Centre-of-gravity formula for the yield gradient

PROBLEM

A circuit has n random parameters and passes its test when they fall in an acceptance region. Work from the premises below.

(a) Express the gradient of the yield with respect to the design centre through the mean of the passing population.
(b) Give the equivalent form that uses the failing population, and find the condition met by an interior optimum.
(c) Find the second derivatives, and decide when a stationary centre is a maximum.
(d) Show that moving the centre to the mean of the passing population does not lower the yield, and derive the Newton step.
(e) Give an unbiased sample estimate of the gradient and its covariance.
(f) Centre the resistor and the capacitor of a model on-chip RC filter.

PREMISES AND CONVENTIONS

Vectors are columns, ᵀ denotes the transpose and |·| the Euclidean length. The operator ∇ is the gradient with respect to m, and ∇∇ᵀ forms the matrix of second derivatives. E denotes an expectation. The standard normal density is φ(z) = (2π)^(−1/2) exp(−z²/2), and Φ is its distribution function.

P1. The parameter vector x has n real dimensionless components. It is Gaussian with mean m and symmetric positive definite covariance matrix C, so its density is

  p(x; m) = (2π)^(−n/2) (det C)^(−1/2) exp[−½ (x − m)ᵀC⁻¹(x − m)].   (1)

P2. The designer chooses the centre m within a design set D. The matrix C does not depend on m.

P3. A circuit passes when x lies in the acceptance region A. This region is measurable, has positive volume and does not depend on m.

The yield is the probability of passing:

  Y(m) = ∫_A p(x; m) dx.   (2)

Since p is positive everywhere and A has positive volume, Y > 0. The passing population therefore has a well-defined density, equal to p/Y inside A and zero outside. Its mean, or centre of gravity, and its covariance are

  m_pass = (1/Y) ∫_A x p dx,
  C_pass = (1/Y) ∫_A (x − m_pass)(x − m_pass)ᵀ p dx.   (3)

Both depend on m. The offset d of the centre of gravity, and its length ℓ measured against the process spread, are defined by

  d = m_pass − m,   ℓ² = dᵀC⁻¹d.   (4)

SOLUTION

(a) The gradient

Step 1. Shift the centre. Put s = C⁻¹(x − m) and replace m by m + δ. Because C⁻¹ is symmetric, the two cross terms of the quadratic form are equal:

  (x − m − δ)ᵀC⁻¹(x − m − δ) = (x − m)ᵀC⁻¹(x − m) − 2δᵀs + δᵀC⁻¹δ.

By P2 the prefactor in (1) is unchanged. Hence

  p(x; m + δ) = p(x; m) G,   G = exp(δᵀs − ½ δᵀC⁻¹δ).   (5)

Step 2. Differentiate the density. The first derivative of G with respect to δ is (s − C⁻¹δ)G, and the second is [(s − C⁻¹δ)(s − C⁻¹δ)ᵀ − C⁻¹]G. Setting δ = 0 gives

  ∇p = s p,   ∇∇ᵀp = (ssᵀ − C⁻¹) p.   (6)

Step 3. Justify differentiation under the integral. For |δ| ≤ 1 we have G ≤ exp|s|, because δᵀs ≤ |s| and δᵀC⁻¹δ ≥ 0. The first and second derivatives of p(x; m + δ) are then bounded in magnitude by

  B (1 + |s|)² exp(|s|) p(x; m),

where the constant B depends on C and not on x or δ. This bound is integrable, since |s| grows at most linearly with |x − m| while ln p falls quadratically. By P3 the domain of integration does not move with m. The dominated convergence theorem therefore allows (2) to be differentiated twice under the integral sign, and the derivatives are continuous. The argument has required neither a smooth boundary nor a convex or connected region.

Step 4. Integrate. Insert the first of (6) and take the constant matrix C⁻¹ outside the integral:

  ∇Y = ∫_A C⁻¹(x − m) p dx = C⁻¹ [∫_A x p dx − m ∫_A p dx].

By (3) the first integral in the bracket is Y m_pass, and by (2) the second is Y. Thus

  ∇Y = Y C⁻¹(m_pass − m).   (7)

This is the centre-of-gravity formula, valid under P1 to P3. Division by Y gives the equivalent forms

  ∇ ln Y = C⁻¹d,   d = C ∇ ln Y.   (8)

The derivative of the yield along d is dᵀ∇Y = Yℓ². It is positive whenever d ≠ 0, since C⁻¹ is positive definite, so d points uphill.

(b) The failing population and the interior optimum

Step 5. Suppose that the complement of A also has positive volume, so that Y < 1, and let m_fail be the mean of the failing population. Splitting the integral for E[x] = m into its passing and failing parts gives

  m = Y m_pass + (1 − Y) m_fail.

Subtract this equation from m_pass, and then subtract m_fail from both of its sides:

  m_pass − m = (1 − Y)(m_pass − m_fail),
  m − m_fail = Y (m_pass − m_fail).

Substitution in (7) yields

  ∇Y = Y(1 − Y) C⁻¹(m_pass − m_fail) = (1 − Y) C⁻¹(m − m_fail).   (9)

Step 6. Let m* be a local maximum of Y in the interior of D. The centre can be displaced from m* in both senses along every coordinate axis, and Y is differentiable by Step 3, so each partial derivative vanishes there. In (7) the factor Y is positive and C⁻¹ is invertible. Therefore ∇Y = 0 is equivalent to d = 0, and

  m* = m_pass(m*).   (10)

An interior optimum has its centre at the mean of its own passing population. By (9), the mean of the failing population lies at the same point when Y < 1.

Step 7. The premise that m* is interior cannot be dropped. Take n = 1 and C = 1, let A be the half-line x ≥ 0, and let D be the half-line m ≤ 1. Then Y = Φ(m) increases with m, and the best centre is the boundary point m = 1. There (8) gives d = φ(1)/Φ(1), which is not zero.

(c) Second derivatives and the nature of a stationary centre

Step 8. Write x − m = (x − m_pass) + d. The first term has zero mean in the passing population, so the cross terms drop out of the second moment:

  ∫_A (x − m)(x − m)ᵀ p dx = Y (C_pass + ddᵀ).   (11)

Integrating the second of (6) over A and using (11) gives

  ∇∇ᵀY = Y C⁻¹(C_pass + ddᵀ − C) C⁻¹.

For the logarithm, ∇∇ᵀ ln Y = (∇∇ᵀY)/Y − (∇Y)(∇Y)ᵀ/Y². By (7) the subtracted term is C⁻¹ddᵀC⁻¹, which cancels the term in ddᵀ. Hence

  ∇∇ᵀ ln Y = −C⁻¹(C − C_pass) C⁻¹.   (12)

Step 9. A centre that satisfies (10) is thus a strict local maximum if C − C_pass is positive definite, that is, if the passing population has a smaller variance than the whole population along every direction.

Condition (10) by itself does not ensure a maximum. Take n = 1 and C = 1, let A be the set |x| ≥ 1, and put m = 0. Symmetry gives m_pass = 0, so (10) holds. Every passing circuit has x² ≥ 1, with equality on a set of zero probability, so C_pass > 1. By (12) this centre is a strict local minimum.

Step 10. Now add the premise that A is convex, and let χ(x) equal 1 in A and 0 outside. The function χ is then log-concave. The density p is log-concave in x and m jointly, because its exponent is minus a positive semidefinite quadratic form in these variables. The product χp is therefore jointly log-concave.

Prékopa's theorem states that integrating a jointly log-concave function over some of its variables leaves a log-concave function of the others. It follows that ln Y is concave in m. A differentiable concave function lies on or below each of its tangent planes, so every centre that satisfies (10) is a global maximum.

The maximisers of a concave function form a convex set. If one of them is a strict local maximum, this set contains no second point, and the optimum is unique.

If A is also bounded, then Y is at most the volume of A times the largest value of p on A, and this tends to zero as |m| → ∞. Being positive and continuous, Y then attains a maximum when m ranges over all of ℝⁿ.

(d) Moving the centre

In this part D is all of ℝⁿ, and A need not be convex.

Step 11. Integrate (5) over A and divide by Y(m). The result is an average over the passing population of the old centre:

  Y(m + δ)/Y(m) = exp(−½ δᵀC⁻¹δ) E[exp(δᵀs) | x in A].

The exponential is convex, so by Jensen's inequality the mean of the exponential is at least the exponential of the mean. Since E[s | x in A] = C⁻¹d,

  ln[Y(m + δ)/Y(m)] ≥ δᵀC⁻¹d − ½ δᵀC⁻¹δ = ½ ℓ² − ½ (δ − d)ᵀC⁻¹(δ − d).

The right-hand side is largest for δ = d. This choice moves the centre to m_pass and gives

  Y(m_pass) ≥ Y(m) exp(ℓ²/2).   (13)

The centre-of-gravity step therefore raises the yield strictly unless (10) already holds.

If the step is repeated, the logarithms of (13) add. Because the yield cannot exceed 1, the sum of ℓ² over all steps is at most −2 ln Y evaluated at the starting centre. The terms of a convergent series tend to zero, so ℓ → 0 along the sequence.

Step 12. Newton's method sets the linear expansion of ∇ ln Y about m to zero. With (8) and (12) this reads

  C⁻¹d − C⁻¹(C − C_pass) C⁻¹δ = 0.

Provided C − C_pass is invertible, the solution is

  δ = C (C − C_pass)⁻¹ d.   (14)

The Newton step is thus fixed by C and the first two moments of the passing population.

(e) Estimate from a sample

Step 13. Draw N independent parameter vectors from (1), and average the vector χ(x) C⁻¹(x − m) over them. Call this average g. The failing draws contribute zero. If N_pass draws pass and their arithmetic mean is x̄_pass, then

  g = (N_pass/N) C⁻¹(x̄_pass − m),   (15)

with g = 0 when no draw passes. By Step 4 each term of the average has expectation ∇Y, so g is unbiased.

Step 14. By (11), one term has the second moment Y C⁻¹(C_pass + ddᵀ)C⁻¹. Subtracting the outer product of its mean, Y² C⁻¹ddᵀC⁻¹, gives its covariance. Averaging N independent terms divides this by N:

  Cov(g) = (Y/N) C⁻¹[C_pass + (1 − Y) ddᵀ] C⁻¹.   (16)

At d = 0 this matrix remains positive definite, because a region of positive volume does not lie in a hyperplane and C_pass is therefore positive definite. Condition (10) is thus a statement about the population mean: at the optimum, g still scatters about zero with the covariance (16).

(f) Numerical illustration: an on-chip RC filter

Step 15. The model. A low-pass filter consists of an ideal series resistor R_f and an ideal shunt capacitor C_f, with an ideal voltage source and an unloaded output. The symbols C_f, C_ref, C_nom and C_min denote capacitances, while C and C_pass remain covariance matrices. The cut-off frequency is f_c = 1/(2πR_f C_f). In classical thermal equilibrium at temperature T, equipartition gives ½ C_f V_n² = ½ k_B T, where V_n is the root-mean-square noise voltage at the output and k_B is Boltzmann's constant.

The exercise sets three specifications:

  f_c lies between f_lo = 7.2 MHz and f_hi = 8.8 MHz;
  R_f is at least R_min = 9.5 kΩ;
  V_n is at most V_max = 48 µV at T = 300 K.

The last is equivalent to C_f ≥ C_min = k_B T/V_max² = 1.798 pF.

The starting design is R_ref = 10 kΩ and C_ref = 2 pF, with cut-off f₀ = 1/(2πR_ref C_ref) = 7.958 MHz. As parameters take

  x₁ = ln(R_f/R_ref),   x₂ = ln(C_f/C_ref).

The nominal values of a design with centre m are R_nom = R_ref exp(m₁) and C_nom = C_ref exp(m₂). Assume that fabrication multiplies each nominal value by a random factor, and that the logarithms of the two factors are jointly Gaussian with zero mean and a covariance independent of the nominal values. Then P1 and P2 hold, and m is taken to be unrestricted.

The assumed parameters of the model are the standard deviations σ₁ = 0.05 and σ₂ = 0.03 and the correlation coefficient ρ = 0.2. The matrix C has diagonal elements σ₁² and σ₂² and off-diagonal elements ρσ₁σ₂. All results below belong to this model.

Step 16. The acceptance region. With u = x₁ + x₂ the cut-off is f_c = f₀ exp(−u). The specifications become

  a ≤ u ≤ b,   x₁ ≥ c₁,   x₂ ≥ c₂,

where

  a = ln(f₀/f_hi) = −0.1006,   b = ln(f₀/f_lo) = 0.1001,
  c₁ = ln(R_min/R_ref) = −0.05129,   c₂ = ln(C_min/C_ref) = −0.1066.

Since c₁ + c₂ < a < b, the region is a trapezoid. It is fixed, convex and bounded, so P3 holds and Step 10 guarantees a maximum.

Step 17. Independent variables. The variance of u is σ_u² = σ₁² + 2ρσ₁σ₂ + σ₂². The covariance of x₂ with u is κσ_u², where κ = (σ₂² + ρσ₁σ₂)/σ_u². The variable w = x₂ − κu is therefore uncorrelated with u, and independent of it because the two are jointly Gaussian. Its variance is σ_w² = σ₂² − κ²σ_u². The values are σ_u = 0.0632, κ = 0.300 and σ_w = 0.0232.

Let t and z be the deviations of u and w from their means, divided by σ_u and σ_w respectively. They are independent standard normal variables, and

  x₁ = m₁ + (1 − κ)σ_u t − σ_w z,
  x₂ = m₂ + κσ_u t + σ_w z.

Write this as x = m + L(t, z)ᵀ, where L has the rows ((1 − κ)σ_u, −σ_w) and (κσ_u, σ_w). Then LLᵀ = C.

The frequency band confines t between t_a = (a − m₁ − m₂)/σ_u and t_b = (b − m₁ − m₂)/σ_u. The limits on x₂ and x₁ confine z between

  z_lo = (c₂ − m₂ − κσ_u t)/σ_w   and   z_hi = (m₁ + (1 − κ)σ_u t − c₁)/σ_w.

Their difference z_hi − z_lo = (u − c₁ − c₂)/σ_w is positive throughout the band.

Step 18. The moments. Let J_k(t) be the integral of z^k φ(z) from z_lo to z_hi. Using φ′(z) = −zφ(z), with an integration by parts for k = 2, we obtain

  J₀ = Φ(z_hi) − Φ(z_lo),
  J₁ = φ(z_lo) − φ(z_hi),
  J₂ = J₀ + z_lo φ(z_lo) − z_hi φ(z_hi).

The remaining integrals are one-dimensional and are evaluated by quadrature:

  M_jk = ∫ t^j φ(t) J_k(t) dt,   taken from t_a to t_b.

The yield is Y = M₀₀. The passing mean of (t, z)ᵀ is v = (M₁₀, M₀₁)ᵀ/Y. Its passing covariance is W = S/Y − vvᵀ, where S has the rows (M₂₀, M₁₁) and (M₁₁, M₀₂). Transforming back to x gives

  d = Lv,   C_pass = LWLᵀ.   (17)

Step 19. The starting design. At m = 0 these formulas give

  Y = 0.7860,   d = (0.00880, −5.21 × 10⁻⁴)ᵀ,   ℓ = 0.184.

The centre-of-gravity formula (7) then gives

  ∂Y/∂m₁ = 2.94,   ∂Y/∂m₂ = −1.44.

The first derivative is positive and the second negative, so the yield rises locally with a larger resistor and with a smaller capacitor. For a sample of N = 10000 filters, (16) gives the two components of the estimate (15) standard errors of 0.13 and 0.29.

One centre-of-gravity step leads to R_nom = 10.09 kΩ and C_nom = 1.999 pF. Inequality (13) guarantees a yield of at least 0.7994 there, and quadrature gives 0.8074.

The yield leaves the starting design with the slope given by (7) and goes on rising past the centre-of-gravity step before it turns over. The plot follows the line m = τd, with d and ℓ = 0.184 held at their starting values, and compares the quadrature with the tangent Y(0)(1 + τℓ²) and with the lower bound Y(0) exp[ℓ²(τ − τ²/2)] from Step 11. The bound peaks at τ = 1, the centre-of-gravity step, which is therefore safe but for this filter shorter than the best step along d.

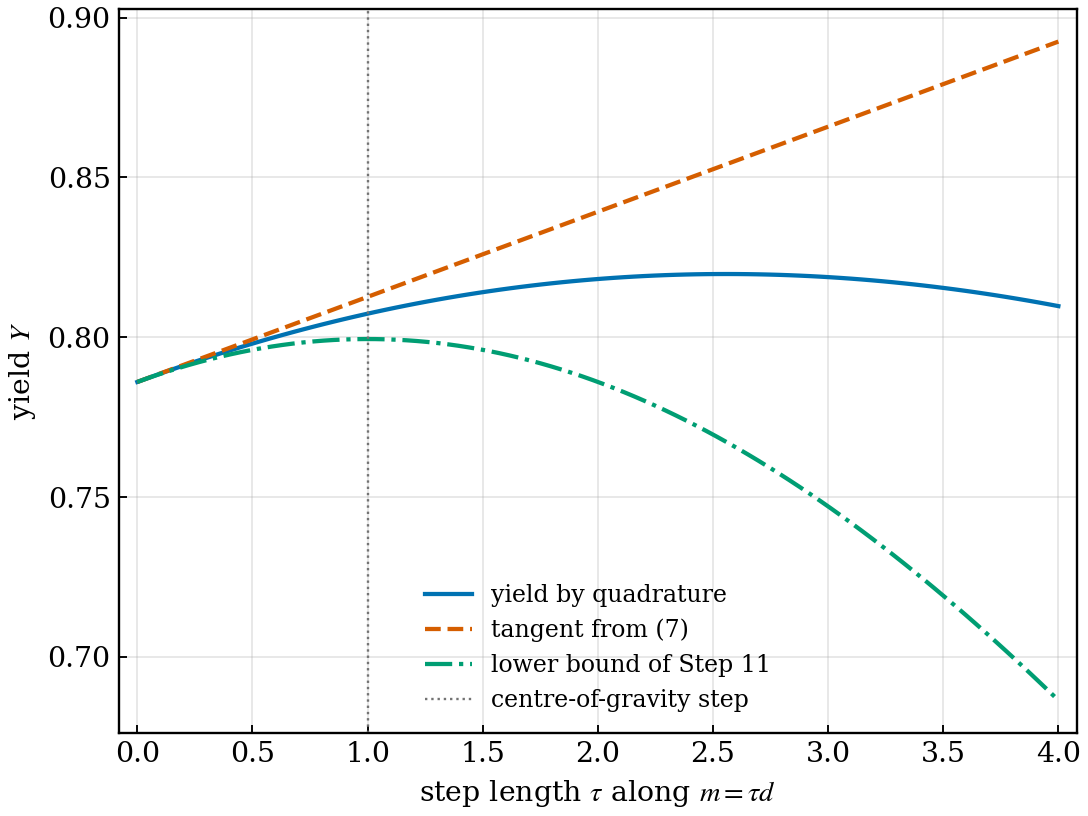

Step 20. The optimum. Starting again from m = 0, apply the Newton step (14), recomputing (17) at each new centre:

  After step 1: R_nom = 10.30 kΩ, C_nom = 1.927 pF, Y = 0.8661, ℓ = 0.073.
  After step 2: R_nom = 10.42 kΩ, C_nom = 1.924 pF, Y = 0.8726, ℓ = 0.0029.
  After step 3: R_nom = 10.43 kΩ, C_nom = 1.922 pF, Y = 0.8727, ℓ = 3.0 × 10⁻⁵.

After a fourth step ℓ is below 1 × 10⁻⁶, so (10) holds to this tolerance at

  m* = (0.0422, −0.0395)ᵀ.

The eigenvalues of W at this centre are 0.579 and 0.934. Both are below 1, so C − C_pass = LLᵀ − LWLᵀ is positive definite. By Steps 9 and 10 the centre is the unique global maximum.

Answer. The best nominal values for the model filter are

  R_nom = 10.43 kΩ,   C_nom = 1.922 pF.

The nominal cut-off is 7.936 MHz, below the geometric middle of the band, √(f_lo f_hi) = 7.960 MHz. Centring raises the yield from 78.6 % to 87.3 % with the spreads and specifications unchanged. Because x₁ and x₂ are logarithms, condition (10) states that these nominal values equal the geometric means of the resistance and of the capacitance over the filters that pass.